\section*{Premises and conventions}

I use SI units and write polarizabilities as volumes, so that a field $F$ along a principal axis of the solute induces the dipole $p=4\pi\varepsilon_0\alpha F$. Oscillating quantities are complex amplitudes multiplying $e^{-i\omega t}$, and the cycle average of the product of two of them, $X$ and $Y$, is $\frac12\mathrm{Re}(X^*Y)$. The Maxwell field $E$ is the macroscopic field of the light wave at the position of the solute, taken in the unbroken solvent. The local field $F$ is the field that acts on the solute, with the solute's own vacuum dipole field excluded. My results hold under the following premises.

\begin{enumerate}
\item The solvent is a linear, local, isotropic, nonmagnetic and lossless continuum. Its slow coordinates are frozen and exert no static field on the solute. Its fast polarization follows the field instantaneously, so the relative permittivity is the optical one, $\varepsilon=n^2>1$, with a refractive index $n$ independent of frequency.
\item The solute is a point dipole at the centre of an empty sphere of radius $a$. It responds linearly to $F$, with the same polarizability tensor as in vacuum and with principal axes fixed in the molecule.
\item I keep the leading order in $ka$, where $k=n\omega/c$. The field in and near the cavity is then electrostatic, and $E$ is uniform on that scale. Radiation reaction is left out of the response, and emission is treated to lowest order in the coupling to the radiation field.
\item The solutes are dilute, independent and randomly oriented. One principal axis, $z$, carries the absorption band, and the other two principal polarizabilities are real.
\end{enumerate}

\section*{Cavity field and reaction field}

The sphere has no preferred direction and the equations are linear, so the three principal axes decouple. I therefore let $E$, $F$ and $p$ denote components along $z$, and $\alpha$ the principal value for that axis. With polar coordinates $r,\theta$ about $z$ and the abbreviation $P=p/4\pi\varepsilon_0$, I try the potentials
\begin{equation}
V_{\rm in}=\left(\frac{P}{r^2}-Fr\right)\cos\theta,\qquad
V_{\rm out}=\left(\frac{B}{r^2}-Er\right)\cos\theta .
\label{eq:pot}
\end{equation}
Both solve Laplace's equation for $r>0$. The first has the singularity of the solute dipole, and the second tends to the potential of the Maxwell field. By the uniqueness theorem of electrostatics it is enough to fit $F$ and $B$ to the boundary conditions.

There is no free charge on the wall, so the potential and the normal component of the displacement are continuous at $r=a$:
\begin{equation}
\frac{P}{a^3}-F=\frac{B}{a^3}-E,\qquad
\frac{2P}{a^3}+F=\varepsilon\left(\frac{2B}{a^3}+E\right).
\label{eq:bc}
\end{equation}
I multiply the first condition by $2\varepsilon$ and subtract it from the second. This removes $B$ and leaves $(2\varepsilon+1)F-2(\varepsilon-1)P/a^3=3\varepsilon E$, that is,
\begin{equation}
F=gE+fP,\qquad
g=\frac{3\varepsilon}{2\varepsilon+1},\qquad
f=\frac{2(\varepsilon-1)}{(2\varepsilon+1)\,a^3}.
\label{eq:gf}
\end{equation}
The term $gE$ is the cavity field, which is present when the sphere is empty. The term $fP$ is the reaction field, which the solute produces at its own position by polarizing the solvent. By premise 1 both factors are real and positive.

Putting Eq.~\eqref{eq:gf} back into the first boundary condition gives
\begin{equation}
B=\frac{3P}{2\varepsilon+1}-\frac{\varepsilon-1}{2\varepsilon+1}\,a^3E .
\end{equation}
A dipole $p_{\rm ext}$ placed directly in the unbroken dielectric has the potential $p_{\rm ext}\cos\theta/(4\pi\varepsilon_0\varepsilon r^2)$. Comparison with Eq.~\eqref{eq:pot} shows that the cavity and its content act on the outside as the dipole
\begin{equation}
p_{\rm ext}=4\pi\varepsilon_0\varepsilon B
=g\,p-\frac{4\pi\varepsilon_0}{3}\,g(\varepsilon-1)a^3E .
\label{eq:pext}
\end{equation}
The same factor $g$ thus carries the Maxwell field into the cavity and the solute dipole out of it.

\section*{Effective polarizability and the Lorentz factor}

By premise 2, $P=\alpha F$. Equation~\eqref{eq:gf} becomes the self-consistency condition $F=gE+f\alpha F$, whose solution is
\begin{equation}
F=LE,\qquad L=\frac{g}{1-f\alpha}.
\label{eq:L}
\end{equation}
I define the effective polarizability as the solute dipole per unit Maxwell field, $p=4\pi\varepsilon_0\alpha_{\rm eff}E$, and obtain
\begin{equation}
\alpha_{\rm eff}=L\alpha=\frac{g\,\alpha}{1-f\alpha}.
\label{eq:aeff}
\end{equation}
For $|f\alpha|<1$ the factor $L$ is the sum of the geometric series $g\sum_{j\ge0}(f\alpha)^j$, in which each term is the reaction field of the dipole induced by the preceding one.

Creating a static dipole $p$ in the solute costs the energy $p^2/[8\pi\varepsilon_0\alpha(0)]$, where $\alpha(0)>0$ is the static polarizability. The reaction field grows in proportion to the dipole and lowers the energy by $fp^2/8\pi\varepsilon_0$. The undriven solute is therefore stable when
\begin{equation}
f\alpha(0)<1,
\label{eq:stab}
\end{equation}
and I assume this for each principal axis.

The reciprocal of $L$ is linear in $\alpha$:
\begin{equation}
\frac1L=\frac{2\varepsilon+1}{3\varepsilon}-\frac{2(\varepsilon-1)}{3\varepsilon}\,\frac{\alpha}{a^3}.
\end{equation}
I add and subtract $(\varepsilon-1)/(\varepsilon+2)$ from $\alpha/a^3$ and use the identity $(2\varepsilon+1)(\varepsilon+2)-2(\varepsilon-1)^2=9\varepsilon$. This gives
\begin{equation}
\frac1L=\frac{3}{\varepsilon+2}-\frac{2(\varepsilon-1)}{3\varepsilon}
\left(\frac{\alpha}{a^3}-\frac{\varepsilon-1}{\varepsilon+2}\right).
\label{eq:invL}
\end{equation}
The coefficient of the bracket is nonzero for $\varepsilon>1$, so with $\varepsilon=n^2$
\begin{equation}
L=\frac{n^2+2}{3}\quad\Longleftrightarrow\quad
\frac{\alpha}{a^3}=\frac{n^2-1}{n^2+2}.
\label{eq:lorentz}
\end{equation}
I call the value on the left the Lorentz factor. For real $\alpha$ with $f\alpha<1$, Eq.~\eqref{eq:invL} shows that $L$ exceeds it when $\alpha/a^3$ is above the value on the right, and falls short of it when $\alpha/a^3$ is below. Under condition \eqref{eq:lorentz} I also have $\alpha_{\rm eff}=(\varepsilon-1)a^3/3$, and the two terms of Eq.~\eqref{eq:pext} cancel. The Lorentz factor therefore belongs to a filled cavity that leaves the outside field the same as in the unbroken solvent.

\section*{Absorption cross section}

The solvent is lossless, so the absorbed power is the mean rate at which the local field does work on the solute dipole. The amplitude of $\dot p$ is $-i\omega p$, and hence
\begin{equation}
W=\tfrac12\mathrm{Re}\left[F^*(-i\omega p)\right]
=2\pi\varepsilon_0\,\omega\,|L|^2\,\mathrm{Im}\,\alpha\;|E|^2 .
\label{eq:W}
\end{equation}
The other two axes have real polarizabilities and absorb nothing. A linearly polarized wave of amplitude $E_0$, whose field makes the angle $\chi$ with $z$, has $E=E_0\cos\chi$. The average of $\cos^2\chi$ over random orientations is $1/3$.

The magnetic amplitude of this plane wave is $n\varepsilon_0cE_0$, so its mean Poynting flux is $I=\frac12n\varepsilon_0c|E_0|^2$. The cross section is the orientational average of $W$ divided by $I$:
\begin{equation}
\sigma(\omega)=\frac{4\pi\omega}{3c}\,\frac{|L(\omega)|^2}{n}\,\mathrm{Im}\,\alpha(\omega)
=\frac{|L(\omega)|^2}{n}\,\sigma_0(\omega).
\label{eq:sigma}
\end{equation}
Here $\sigma_0$ is the vacuum cross section, obtained with $n=1$, $g=1$ and $f=0$. The factor $|L|^2$ converts the squared Maxwell field into the squared local field, and the factor $1/n$ converts the flux into the squared Maxwell field.

To express $\sigma$ through $\alpha_{\rm eff}$, I multiply the numerator and denominator of Eq.~\eqref{eq:aeff} by $1-f\alpha^*$. The numerator becomes $g(\alpha-f|\alpha|^2)$, whose second term is real. It follows that
\begin{equation}
|L|^2\,\mathrm{Im}\,\alpha=g\,\mathrm{Im}\,\alpha_{\rm eff},\qquad
\sigma(\omega)=\frac{4\pi\omega}{3nc}\,g\,\mathrm{Im}\,\alpha_{\rm eff}.
\label{eq:sigeff}
\end{equation}
Absorption thus contains one more factor $g$ than the induced dipole does. The same factor follows from the work of $E$ on $p_{\rm ext}$: the second term of Eq.~\eqref{eq:pext} is a real multiple of $E$ and does no mean work, while the first is $gp$.

\section*{Position and strength of a band}

Near a resonance $\alpha$ is complex and depends on frequency, and so does $L$. To integrate over the band I add a premise about the solute: its dipole along $z$ is the sum of an instantaneous background part and a harmonic coordinate $d$,
\begin{equation}
p=4\pi\varepsilon_0\alpha_bF+d,\qquad
\ddot d+\gamma\dot d+\omega_0^2d=4\pi\varepsilon_0SF .
\label{eq:osc}
\end{equation}
The background polarizability $\alpha_b\ge0$, the resonance frequency $\omega_0$, the damping rate $\gamma>0$ and the strength $S>0$ are constants, the same in vacuum and in solution. The polarizability is then
\begin{equation}
\alpha(\omega)=\alpha_b+\frac{S}{\omega_0^2-\omega^2-i\gamma\omega}.
\label{eq:alpha}
\end{equation}

Without damping, Eq.~\eqref{eq:osc} describes an oscillator with the mass parameter $M=1/(4\pi\varepsilon_0S)$ and the coupling $-dF$. On quantization its lowest transition has the squared dipole matrix element $\mu_0^2=\hbar/(2M\omega_0)$. With the electron mass $m_e$ and the elementary charge $e$, I define the oscillator strength in vacuum as
\begin{equation}
\Phi=\frac{2m_e\omega_0\mu_0^2}{3\hbar e^2}=\frac{4\pi\varepsilon_0m_eS}{3e^2}.
\label{eq:Phi}
\end{equation}

I now eliminate the background. Inserting $p$ from Eq.~\eqref{eq:osc} into Eq.~\eqref{eq:gf} and solving for $F$, I find
\begin{equation}
F=L_bE+\frac{f}{q}\,\frac{d}{4\pi\varepsilon_0},\qquad
q=1-f\alpha_b,\qquad L_b=\frac{g}{q}.
\label{eq:Fb}
\end{equation}
Since $1+f\alpha_b/q=1/q$, the whole solute dipole is
\begin{equation}
p=4\pi\varepsilon_0\alpha_bL_bE+\frac{d}{q}.
\label{eq:pb}
\end{equation}
The part of $F$ that is proportional to $d$ changes the restoring force, and the equation of motion becomes
\begin{equation}
\ddot d+\gamma\dot d+\omega_1^2d=4\pi\varepsilon_0SL_bE,\qquad
\omega_1^2=\omega_0^2-\frac{fS}{q}.
\label{eq:shift}
\end{equation}
Because $\alpha(0)=\alpha_b+S/\omega_0^2$, the stability condition \eqref{eq:stab} implies $q>0$. It also implies $\omega_1^2>0$, since $1-f\alpha(0)=q\,\omega_1^2/\omega_0^2$. The reaction field therefore lowers the resonance to a real frequency $\omega_1<\omega_0$.

Solving Eq.~\eqref{eq:shift} for the amplitude of $d$ and putting it into Eq.~\eqref{eq:pb} gives
\begin{equation}
\alpha_{\rm eff}=L_b\alpha_b+\frac{L_b}{q}\,\frac{S}{\omega_1^2-\omega^2-i\gamma\omega}.
\label{eq:pole}
\end{equation}
The first term is real. In Eq.~\eqref{eq:sigeff} the extra factor $g$ turns $L_b/q$ into $L_b^2$, so
\begin{equation}
\sigma(\omega)=\frac{4\pi S}{3c}\,\frac{L_b^2}{n}\,\frac{\gamma}{u^2+\gamma^2},\qquad
u=\omega-\frac{\omega_1^2}{\omega}.
\label{eq:band}
\end{equation}
The maximum lies at $u=0$, that is at $\omega=\omega_1$, and has the height
\begin{equation}
\sigma_{\max}=\frac{4\pi S}{3c\gamma}\,\frac{L_b^2}{n}.
\label{eq:peak}
\end{equation}

For the area I need $J=\int_0^\infty\gamma\,d\omega/(u^2+\gamma^2)$. The substitution $\omega\to\omega_1^2/\omega$ reverses the sign of $u$ and gives the same integral with the extra weight $\omega_1^2/\omega^2$. I average the two forms and use $du=(1+\omega_1^2/\omega^2)\,d\omega$:
\begin{equation}
J=\frac12\int_{-\infty}^{\infty}\frac{\gamma\,du}{u^2+\gamma^2}=\frac{\pi}{2}.
\end{equation}
With Eq.~\eqref{eq:Phi} the integrated cross section is
\begin{equation}
\Sigma=\int_0^\infty\sigma\,d\omega
=\frac{2\pi^2S}{3c}\,\frac{L_b^2}{n}
=\frac{\pi e^2\Phi}{2\varepsilon_0m_ec}\,\frac{L_b^2}{n}.
\label{eq:area}
\end{equation}
I define the apparent oscillator strength $\Phi_{\rm app}$ by applying the vacuum relation between area and strength to the band in solution. With $\Sigma_0$ the area in vacuum,
\begin{equation}
\frac{\Phi_{\rm app}}{\Phi}=\frac{\Sigma}{\Sigma_0}=\frac{L_b^2}{n}.
\label{eq:abs}
\end{equation}
This ratio is independent of $\gamma$ and $S$. The polarizability that enters the factor for a whole band is the background $\alpha_b$; the resonant part of $\alpha$ produces the shift in Eq.~\eqref{eq:shift}.

\section*{Spontaneous emission}

For emission I take the limit of a narrow line, $\gamma\to0$. Equation~\eqref{eq:shift} then describes an oscillator of mass parameter $M$ and frequency $\omega_1$, coupled to the Maxwell field by $-L_b\,dE$. Its lowest transition has $\mu_1^2=\hbar/(2M\omega_1)$.

I quantize the Maxwell field in a volume $\mathcal V$ of solvent. Without dispersion the electric and magnetic energies of a mode are equal, so its zero-point energy is $\hbar\omega/2=\varepsilon_0n^2\langle E_0^2\rangle\mathcal V$, where $E_0$ now stands for the field operator of that mode. The squared matrix element for creating one photon equals this vacuum mean square, $\hbar\omega/(2\varepsilon_0n^2\mathcal V)$. With two polarizations there are $\mathcal Vk^3/3\pi^2$ modes below the wave number $k=n\omega/c$, hence $\mathcal Vn^3\omega^2/(\pi^2c^3)$ modes per unit angular frequency. The average over their directions and polarizations supplies a factor $1/3$, and Fermi's golden rule gives the rate
\begin{equation}
A=\frac{2\pi}{\hbar^2}\,\frac{L_b^2\mu_1^2}{3}\,
\frac{\hbar\omega_1}{2\varepsilon_0n^2\mathcal V}\,
\frac{\mathcal Vn^3\omega_1^2}{\pi^2c^3}
=nL_b^2\,\frac{\omega_1^3\mu_1^2}{3\pi\varepsilon_0\hbar c^3}.
\label{eq:golden}
\end{equation}
At a given frequency and transition dipole the rate is therefore $nL_b^2$ times its vacuum value. Inserting $\mu_1^2$ and $M$, and writing $A_0$ for the rate of the same solute in vacuum, I get
\begin{equation}
A=nL_b^2\,\frac{2S\omega_1^2}{3c^3},\qquad
\frac{A}{A_0}=nL_b^2\left(\frac{\omega_1}{\omega_0}\right)^2 .
\label{eq:em}
\end{equation}

I check this with the outgoing field. For $E=0$, Eqs.~\eqref{eq:pext} and \eqref{eq:pb} give $p_{\rm ext}=gd/q=L_bd$. The far field of this dipole in the solvent has the magnitude $\omega_1^2|p_{\rm ext}|\sin\theta/(4\pi\varepsilon_0c^2r)$. Integrating the flux over a sphere gives the power $n\omega_1^4L_b^2|d|^2/(12\pi\varepsilon_0c^3)$, and division by the oscillator energy $M\omega_1^2|d|^2/2$ reproduces Eq.~\eqref{eq:em}.

Eliminating $SL_b^2$ between Eqs.~\eqref{eq:area} and \eqref{eq:em} yields
\begin{equation}
A=\frac{n^2\omega_1^2}{\pi^2c^2}\,\Sigma .
\label{eq:link}
\end{equation}
The area and position of the band in solution thus fix the emission rate without knowledge of $a$ or $\alpha_b$. When $\alpha_b$ satisfies condition \eqref{eq:lorentz}, the two intensity factors reduce to
\begin{equation}
\frac{L_b^2}{n}=\frac{(n^2+2)^2}{9n},\qquad
nL_b^2=\frac{n(n^2+2)^2}{9}.
\label{eq:both}
\end{equation}

\section*{Numerical illustration}

For naphthalene in cyclohexane I take a model system, a solute with one band in a transparent solvent. All its parameters are assumed, and the results belong to the model and not to the two substances. I assume a refractive index $n$ of 1.45, a cavity radius $a$ of 3.5~\AA{} and a background polarizability $\alpha_b$ of 15~\AA$^3$ along the transition axis. For the band in vacuum I assume an energy $\hbar\omega_0$ of 4.5~eV, a width $\hbar\gamma$ of 0.2~eV and an oscillator strength $\Phi$ of 0.1.

Equation~\eqref{eq:Phi} gives a resonant contribution $S/\omega_0^2$ to the static polarizability of 1.63~\AA$^3$. The product $f\alpha(0)$ is 0.164, which satisfies Eq.~\eqref{eq:stab}. The expansion parameter $ka$ of premise 3 is 0.012 at $\omega_0$.

From Eqs.~\eqref{eq:gf} and \eqref{eq:Fb}, $g$ is 1.212 and $f\alpha_b$ is 0.148, so $L_b$ is 1.423. The ratio $\alpha_b/a^3$, 0.350, lies above $(n^2-1)/(n^2+2)$, which is 0.269. In agreement with Eq.~\eqref{eq:invL}, $L_b$ exceeds the Lorentz factor. At the same $n$, three choices of the background give the following factors.

\begin{center}
\begin{tabular}{lccc}
\hline
Background & $L_b$ & $L_b^2/n$ & $nL_b^2$\\
\hline
$\alpha_b=0$ & 1.212 & 1.013 & 2.129\\
Condition \eqref{eq:lorentz} & 1.367 & 1.290 & 2.712\\
Assumed $\alpha_b$ & 1.423 & 1.396 & 2.935\\
\hline
\end{tabular}
\end{center}

By Eq.~\eqref{eq:shift} the maximum of the band moves down by 42.6~meV, to 4.46~eV. By Eq.~\eqref{eq:em} the radiative lifetime $1/A$ falls from 11.4~ns in vacuum to 3.95~ns in solution. The peak cross section of Eq.~\eqref{eq:peak} rises from 0.349~\AA$^2$ to 0.488~\AA$^2$, and the area on an energy scale, $\hbar\Sigma$, rises from 0.110~eV\,\AA$^2$ to 0.153~eV\,\AA$^2$. By Eq.~\eqref{eq:abs} the apparent oscillator strength of the model in solution is 0.140, which is 1.40 times its value in vacuum.

The peak rises appreciably above its vacuum height only when the solute has a background polarizability, as the plot of Eq.~\eqref{eq:band} against photon energy shows for the assumed $a$, $\omega_0$, $\gamma$ and $\Phi$ and a solvent index of 1.45. With $\alpha_b=0$ the band already moves down by 36.3~meV, but its height is only 1.013 times that in vacuum. The assumed background of 15~\AA$^3$ adds little to the shift and raises this ratio to 1.396.

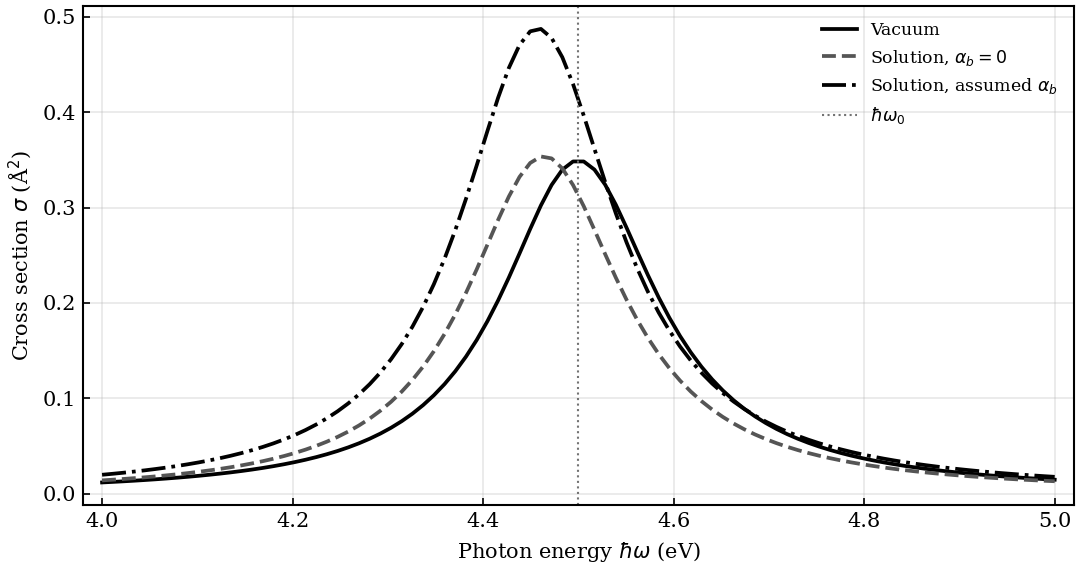

